\section*{Comments on the semiclassical density between hard walls}

\paragraph{Comment 1. What is claimed, and under which premises.}
$N$ spinless fermions move independently in a potential $v(x)$ on $0<x<L$, and their orbitals vanish at both walls. For interacting particles $v$ is the Kohn--Sham potential, held fixed below. It is infinitely differentiable on $[0,L]$, and the zero of energy is its minimum. Write
\begin{equation}
u=\frac{2mE}{\hbar^2},\quad w(x)=\frac{2m\,v(x)}{\hbar^2},\quad k(x,u)=\sqrt{u-w(x)},
\label{defs}
\end{equation}
\begin{equation}
\theta(x,u)=\int_0^x k\,dx',\qquad \tau(x,u)=\int_0^x\frac{dx'}{k},\qquad \Theta=\theta(L,u).
\label{phases}
\end{equation}
A particle of speed $\hbar k/m$ needs the time $m\tau/\hbar$ to reach $x$, so $\tau$ is the travel time in units of $m/\hbar$. The subscript F marks values at the energy $E_F$ fixed by
\begin{equation}
\Theta_F=\theta_F(L)=\left(N+\tfrac12\right)\pi ,\qquad T=\tau_F(L).
\label{fermi}
\end{equation}
The claim is $n(x)=n_{\rm sc}(x)+O(\hbar)$ with
\begin{equation}
n_{\rm sc}(x)=\frac{k_F(x)}{\pi}-\frac{\sin 2\theta_F(x)}{2\,T\,k_F(x)\,\sin\!\left(\pi\tau_F(x)/T\right)} .
\label{claim}
\end{equation}
The limit is $\hbar\to0$ at fixed $v$, fixed $E_F>\max v$ and fixed $x$ inside the box, with $\hbar$ running through the values for which (\ref{fermi}) holds with integer $N$. Then $k_F$ and $\theta_F$ grow as $1/\hbar$, $u_F$ grows as $1/\hbar^2$, and $\tau_F$ and $T$ shrink as $\hbar$. The two terms of (\ref{claim}) are of order $1/\hbar$ and $1$.

\paragraph{Comment 2. Why the orbitals are not summed one by one.}
A level whose energy exceeds $\max v$ has the WKB orbital $\sqrt{2/(T_jk_j)}\,\sin\theta_j$, with $\Theta=j\pi$. A level below $\max v$ has a turning point, where $k=0$ and this form diverges. The premises admit such levels. The sum over orbitals is therefore written as an integral over complex energy, along a path that keeps away from all turning points. Let $\varphi_j$ be the exact real normalised orbitals and $u_j$ their scaled energies. The Green's function
\begin{equation}
g(x,y;u)=\sum_j\frac{\varphi_j(x)\varphi_j(y)}{u-u_j},\qquad
\left(\frac{d^2}{dx^2}+u-w\right)g=\delta(x-y),
\label{green}
\end{equation}
has residue $\varphi_j(x)^2$ at $u_j$ when $y=x$. By the residue theorem
\begin{equation}
n(x)=\sum_{j=1}^N\varphi_j(x)^2=\frac{1}{2\pi i}\oint g(x,x;u)\,du ,
\label{contour}
\end{equation}
where the path runs anticlockwise around $u_1,\dots,u_N$ and no other level. Take the line $u=u_F+i\eta$, traversed upwards, and close it by an arc of radius $R\to\infty$ on the left. On this path $|u-w|$ is at least a constant times $|u|$, and $|u|$ is at least a constant times $\hbar^{-2}$. Comment 4 shows that the path encloses exactly $N$ levels.

\paragraph{Comment 3. The Green's function from two solutions.}
Let $f_L$ vanish at $x=0$, let $f_R$ vanish at $x=L$, and let both solve $f''+(u-w)f=0$. For $x\le y$ one has
\begin{equation}
g(x,y;u)=\frac{f_L(x)f_R(y)}{f_Lf_R'-f_L'f_R},
\label{product}
\end{equation}
with $x$ and $y$ exchanged for $x>y$. The denominator is constant in $x$, and it makes the slope of $g$ jump by $1$ at $x=y$, as (\ref{green}) demands. For the solutions try
\begin{equation}
f_\pm=p^{-1/2}\exp\left(\pm i\int_0^x p\,dx'\right).
\label{trial}
\end{equation}
In $f_\pm''$ the terms linear in $i$ carry the factor $2p\,(p^{-1/2})'+p'\,p^{-1/2}$, which is zero. What remains is
\begin{equation}
\frac{f_\pm''}{f_\pm}=-p^2+S[p],\qquad S[p]=\sqrt p\,\left(\frac{1}{\sqrt p}\right)'' .
\label{schw}
\end{equation}
The choice $p=k$ leaves the residual $S[k]$. With $k^2=u-w$,
\begin{equation}
S[k]=\frac{w''}{4k^2}+\frac{5\,w'^2}{16k^4}.
\label{sk}
\end{equation}
On the path this is bounded by $C/(\hbar^2|u|)$, where $C$ stands for constants independent of $\hbar$ and $u$. Since the first term of (\ref{claim}) is of order $1/\hbar$, a relative error of order $\hbar$ in it would be as large as the second term. One refinement removes this doubt: take
\begin{equation}
p^2=k^2+S[k],\qquad p-k=O\!\left(\frac{S[k]}{k}\right).
\label{refined}
\end{equation}
The functions (\ref{trial}) then solve the equation with $u-w$ replaced by $u-w-r$, where $r=S[p]-S[k]$. A constant factor in $p$ drops out of $S[p]$, so $r$ comes from the derivatives of $p/k=1+O(S[k]/k^2)$ alone. Hence $|r|\le C/(\hbar^2|u|^2)$.

\paragraph{Comment 4. The error made by dropping $r$, and the level count.}
Put $\Phi(x)=\int_0^xp\,dx'$ and $\Phi_L=\Phi(L)$. The combinations $f_L=p^{-1/2}\sin\Phi$ and $f_R=p^{-1/2}\sin(\Phi_L-\Phi)$ obey the wall conditions. In their Wronskian the derivatives of $p^{-1/2}$ cancel, and
\begin{equation}
f_Lf_R'-f_L'f_R=-\left[\sin\Phi\cos(\Phi_L-\Phi)+\cos\Phi\sin(\Phi_L-\Phi)\right]=-\sin\Phi_L .
\label{wronski}
\end{equation}
The corresponding Green's function $\tilde g$ has the diagonal
\begin{equation}
\tilde g(x,x;u)=-\frac{\sin\Phi\,\sin(\Phi_L-\Phi)}{p\,\sin\Phi_L}.
\label{gtilde}
\end{equation}
It obeys $|\tilde g(x,y;u)|\le C|u|^{-1/2}$ on the path, for three reasons. First, $\Phi-\theta=O(\hbar)$. Secondly, $|\sin z|\le e^{|{\rm Im}\,z|}$, and $|{\rm Im}\,\theta|$ grows with $x$, so the numerator of $\tilde g(x,y;u)$ is at most $C e^{|{\rm Im}\,\Theta|}$. Thirdly, $|\sin\Phi_L|\ge e^{|{\rm Im}\,\Theta|}/C$: close to the real axis the real part of $\Theta$ is $(N+\frac12)\pi+O(\hbar)$, and further away $|\sin z|\ge\sinh|{\rm Im}\,z|$ suffices. The exact and the approximate function are linked by
\begin{equation}
g(x,x)-\tilde g(x,x)=-\int_0^L g(x,y)\,r(y)\,\tilde g(y,x)\,dy .
\label{resolvent}
\end{equation}
The same identity for general arguments shows that $g$ obeys the bound on $\tilde g$ with a larger constant, because $r$ is small. The right side of (\ref{resolvent}) is then at most $C/(\hbar^2|u|^3)$. Integrated over the line, where $|u|\ge u_F$, this is $O(\hbar^2)$; over the arc it vanishes as $R\to\infty$.

For the level count, Sturm's oscillation theorem says that the number of levels below $u_F$ equals the number of zeros which the solution starting from $0$ at $x=0$ has inside the box at $u=u_F$. That solution is proportional to $p^{-1/2}\sin\Phi$ up to a correction that vanishes with $\hbar$, as does the correction to its slope relative to $k_F$. Its phase rises from $0$ to $(N+\frac12)\pi+O(\hbar)$, which gives $N$ interior zeros, at phases near $\pi,2\pi,\dots,N\pi$. So $N$ levels lie below $u_F$, whether or not the lower ones have turning points.

\paragraph{Comment 5. Splitting off the smooth part.}
A product formula for sines turns (\ref{gtilde}) into
\begin{equation}
\tilde g(x,x;u)=\frac{1}{2p}\left[\cot\Phi_L-\frac{\cos(2\Phi-\Phi_L)}{\sin\Phi_L}\right].
\label{split}
\end{equation}
Let $\sigma=+1$ for ${\rm Im}\,u>0$ and $\sigma=-1$ for ${\rm Im}\,u<0$. Far from the real axis $\cot\Phi_L$ tends to $-i\sigma$. Accordingly write
\begin{equation}
\tilde g=-\frac{i\sigma}{2p}+\frac{1}{2p}\left[\cot\Phi_L+i\sigma-\frac{\cos(2\Phi-\Phi_L)}{\sin\Phi_L}\right].
\label{threeparts}
\end{equation}
For $\sigma=1$ the bracket equals
\begin{equation}
\frac{i\left(e^{2i\Phi}+e^{2i(\Phi_L-\Phi)}-2e^{2i\Phi_L}\right)}{1-e^{2i\Phi_L}},
\label{bracket}
\end{equation}
and for $\sigma=-1$ it is the same expression with $i$ replaced by $-i$. At fixed interior $x$ each exponential decays away from the real axis. The arc therefore contributes nothing to the bracket, and the line contributes from $|\eta|$ of order $1/\hbar$.

Now $p$ may be replaced by $k$, and $\Phi$ by $\theta$. In the smooth part this changes the integrand by at most $C/(\hbar^2|u|^{5/2})$, hence the density by $O(\hbar)$. The bracket contributes a density of order $1$, and the replacement changes it by a relative amount $O(\hbar)$. Both changes stay within the claimed error.

The link with the WKB orbitals is visible at this stage. With $\partial\theta/\partial u=\tau/2$, the residue of $-\sin\theta\sin(\Theta-\theta)/(k\sin\Theta)$ at a real energy above $\max v$ with $\Theta=j\pi$ is
\begin{equation}
-\frac{\sin\theta_j\,\sin(j\pi-\theta_j)}{k_j\cos(j\pi)\,T_j/2}=\frac{2\sin^2\theta_j}{T_jk_j},
\label{orbital}
\end{equation}
the square of the WKB orbital in Comment 2.

\paragraph{Comment 6. The smooth part gives $k_F/\pi$ without a lower-end correction.}
As a function of $u$, $-i\sigma/(2k)$ is the single analytic function $-1/\bigl(2\sqrt{w(x)-u}\bigr)$ with a cut along $u>w(x)$. The path starts on the upper side of the cut at $u_F$, runs round the branch point and ends on the lower side at $u_F$. It can be drawn onto the cut, because the singularity at $u=w(x)$ is integrable:
\begin{equation}
\frac{1}{2\pi i}\left[\int_{u_F}^{w}\frac{-i}{2k}\,du+\int_w^{u_F}\frac{i}{2k}\,du\right]
=\frac{1}{2\pi}\int_w^{u_F}\frac{du}{\sqrt{u-w}}=\frac{k_F(x)}{\pi}.
\label{smooth}
\end{equation}
By (\ref{fermi}) the integral of this term over the box is $N+\frac12$, half a particle more than the box holds.

\paragraph{Comment 7. The bracket on the vertical line.}
On $u=u_F+i\eta$ with $|\eta|$ of order $1/\hbar$,
\begin{equation}
\theta=\theta_F+\tfrac{i}{2}\eta\,\tau_F+O(\hbar),\qquad
\Theta=\left(N+\tfrac12\right)\pi+\tfrac{i}{2}\eta\,T+O(\hbar),
\label{expand}
\end{equation}
because $\partial^2\theta/\partial u^2$ is of order $\hbar^3$. Likewise $k=k_F\,(1+O(\hbar))$. The first part of the bracket becomes
\begin{equation}
\cot\Theta+i\sigma=i\left[\sigma-\tanh(\eta T/2)\right]+O(\hbar).
\label{odd}
\end{equation}
Its leading term is odd in $\eta$ and integrates to zero, which leaves $O(\hbar)$ in the density. For the second part use $\sin\Theta=(-1)^N\cosh(\eta T/2)$ and $\cos\bigl(z-(N+\frac12)\pi\bigr)=(-1)^N\sin z$:
\begin{equation}
\frac{\cos(2\theta-\Theta)}{\sin\Theta}=
\frac{\sin2\theta_F\cosh\!\left[\eta(\tau_F-\frac T2)\right]+i\cos2\theta_F\sinh\!\left[\eta(\tau_F-\frac T2)\right]}{\cosh(\eta T/2)} .
\label{even}
\end{equation}
This holds to leading order. The $\sinh$ term is odd and drops out. With $du=i\,d\eta$, the contribution to the density is
\begin{equation}
n_2(x)=-\frac{\sin2\theta_F}{4\pi k_F}\int_{-\infty}^{\infty}
\frac{\cosh\!\left[\eta(\tau_F-\frac T2)\right]}{\cosh(\eta T/2)}\,d\eta .
\label{n2}
\end{equation}

\paragraph{Comment 8. The integral that produces the sine in the denominator.}
Set $y=\eta T/2$ and $b=2\tau_F/T-1$, so that $|b|<1$. Let
\begin{equation}
J=\int_{-\infty}^{\infty}\frac{e^{by}}{\cosh y}\,dy=\int_{-\infty}^{\infty}\frac{\cosh by}{\cosh y}\,dy .
\label{J}
\end{equation}
Integrate $e^{bz}/\cosh z$ around the strip $0<{\rm Im}\,z<\pi$. The upper edge, run backwards, adds $e^{i\pi b}J$, since $\cosh(y+i\pi)=-\cosh y$. The ends of the strip contribute nothing for $|b|<1$. The pole at $z=i\pi/2$ has residue $e^{i\pi b/2}/i$. Therefore
\begin{equation}
\left(1+e^{i\pi b}\right)J=2\pi\,e^{i\pi b/2},\qquad
J=\frac{\pi}{\cos(\pi b/2)}=\frac{\pi}{\sin(\pi\tau_F/T)} .
\label{Jvalue}
\end{equation}
The integral in (\ref{n2}) is $2J/T$, and
\begin{equation}
n_2(x)=-\frac{\sin2\theta_F(x)}{2\,T\,k_F(x)\,\sin(\pi\tau_F(x)/T)} .
\label{n2final}
\end{equation}
Together with (\ref{smooth}) this is (\ref{claim}).

\paragraph{Comment 9. The walls.}
The derivation fixed $x$ inside the box, yet the formula can be continued to the walls. Near $x=0$ one has $\theta_F\simeq k_Fx$ and $\tau_F\simeq x/k_F$, so
\begin{equation}
\frac{\sin2\theta_F}{2Tk_F\sin(\pi\tau_F/T)}\;\to\;\frac{2k_Fx}{2Tk_F}\cdot\frac{k_FT}{\pi x}=\frac{k_F}{\pi},
\label{wall}
\end{equation}
and $n_{\rm sc}(0)=0$. At a small distance $d$ from the other wall, $2\theta_F\simeq(2N+1)\pi-2k_Fd$ and $\pi\tau_F/T\simeq\pi-\pi d/(k_FT)$. Both sines take the same form as at the first wall with $d$ in place of $x$, and $n_{\rm sc}(L)=0$. This second zero depends on the half-integer in (\ref{fermi}).

\paragraph{Comment 10. The flat box, where the remainder is zero.}
For $v=0$ the orbitals are $\sqrt{2/L}\,\sin(j\pi x/L)$. With $\beta=2\pi x/L$,
\begin{equation}
n(x)=\frac1L\sum_{j=1}^N(1-\cos j\beta),\qquad
2\sin\tfrac\beta2\,\cos j\beta=\sin\left(j+\tfrac12\right)\beta-\sin\left(j-\tfrac12\right)\beta .
\label{telescope}
\end{equation}
The sum of the second relation telescopes, which yields
\begin{equation}
n(x)=\frac{N+\frac12}{L}-\frac{\sin\left[(2N+1)\pi x/L\right]}{2L\sin(\pi x/L)} .
\label{flat}
\end{equation}
Here $k_F=(N+\frac12)\pi/L$, $\theta_F=k_Fx$, $\tau_F=x/k_F$ and $Tk_F=L$. Inserted in (\ref{claim}), these reproduce (\ref{flat}) term by term for every $N\ge1$.

\paragraph{Comment 11. Numbers for a gated semiconductor wire.}
Take a model segment of a semiconductor nanowire, of length $L=20$ nm, between two barriers treated as hard walls. One lateral subband is occupied, with an assumed effective mass of $0.2$ electron masses, which replaces $m$. A gate tilts the segment: the Kohn--Sham potential is assumed to be $v(x)=V_0\,x/L$ with $V_0=20$ meV. The lowest $N=4$ orbitals each hold two electrons of opposite spin, so the electron density is twice (\ref{claim}).

With $s=x/L$, $a=2mL^2V_0/\hbar^2=42.0$ and $e=u_FL^2$, the integrals (\ref{phases}) are elementary:
\begin{equation}
k_FL=\sqrt{e-as},\quad
\theta_F=\frac{2}{3a}\left[e^{3/2}-(e-as)^{3/2}\right],\quad
\frac{\tau_F}{L^2}=\frac2a\left[\sqrt e-\sqrt{e-as}\right].
\label{linear}
\end{equation}
Condition (\ref{fermi}) at $s=1$ gives $e=221$, or $E_F=105$ meV, which lies above $V_0$ as required.

For comparison the orbitals are computed in a basis of 30 functions $\sqrt2\sin(i\pi s)$. In units of $\hbar^2/(2mL^2)$ the matrix has the diagonal elements $i^2\pi^2+a/2$. Its off-diagonal elements are $-8a\,ij/[\pi^2(i^2-j^2)^2]$ for odd $i+j$ and zero for even $i+j$. By first-order perturbation theory, the density is the derivative of the sum of the $N$ lowest eigenvalues with respect to the strength of a delta-function probe at $x$. It is evaluated as a central difference. The lowest level lies at 13.8 meV, below $V_0$, and so has a turning point inside the wire. The densities, in electrons per nm, are:

\begin{center}
\begin{tabular}{cccc}
$x/L$ & $2k_F/\pi$ & $2n_{\rm sc}$ & orbital sum\\
\hline
$1/4$ & 0.4619 & 0.3999 & 0.4000\\
$1/2$ & 0.4502 & 0.4036 & 0.4035\\
$3/4$ & 0.4382 & 0.4042 & 0.4040
\end{tabular}
\end{center}

At these three points the largest relative deviation from the orbital sum is 0.065 percent for $n_{\rm sc}$ and 15 percent for the smooth term alone.

The electron density is plotted against $x/L$ for the same wire, with $L=20$ nm, an effective mass of $0.2$ electron masses, $V_0=20$ meV and $N=4$; the points are the orbital sums of the table. The smooth term $2k_F/\pi$ falls slowly as the potential rises and stays finite at the walls, whereas $2n_{\rm sc}$ drops to zero there and has one maximum for each occupied orbital.

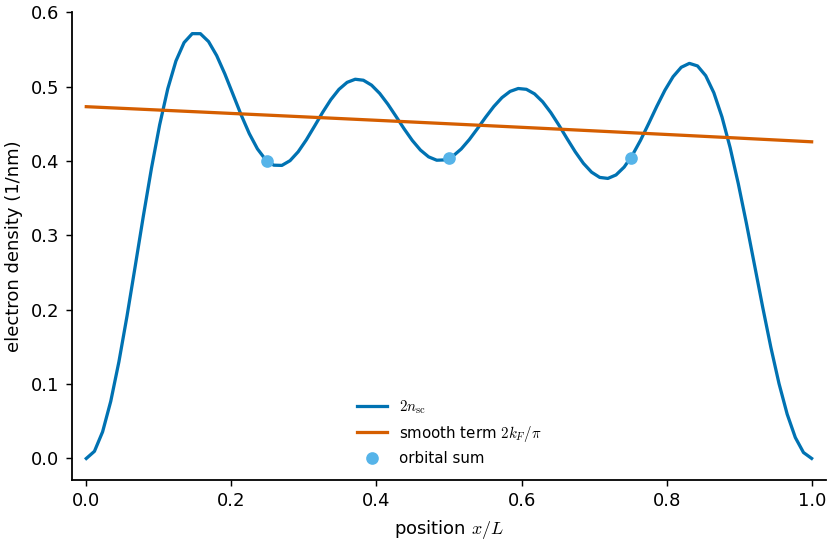

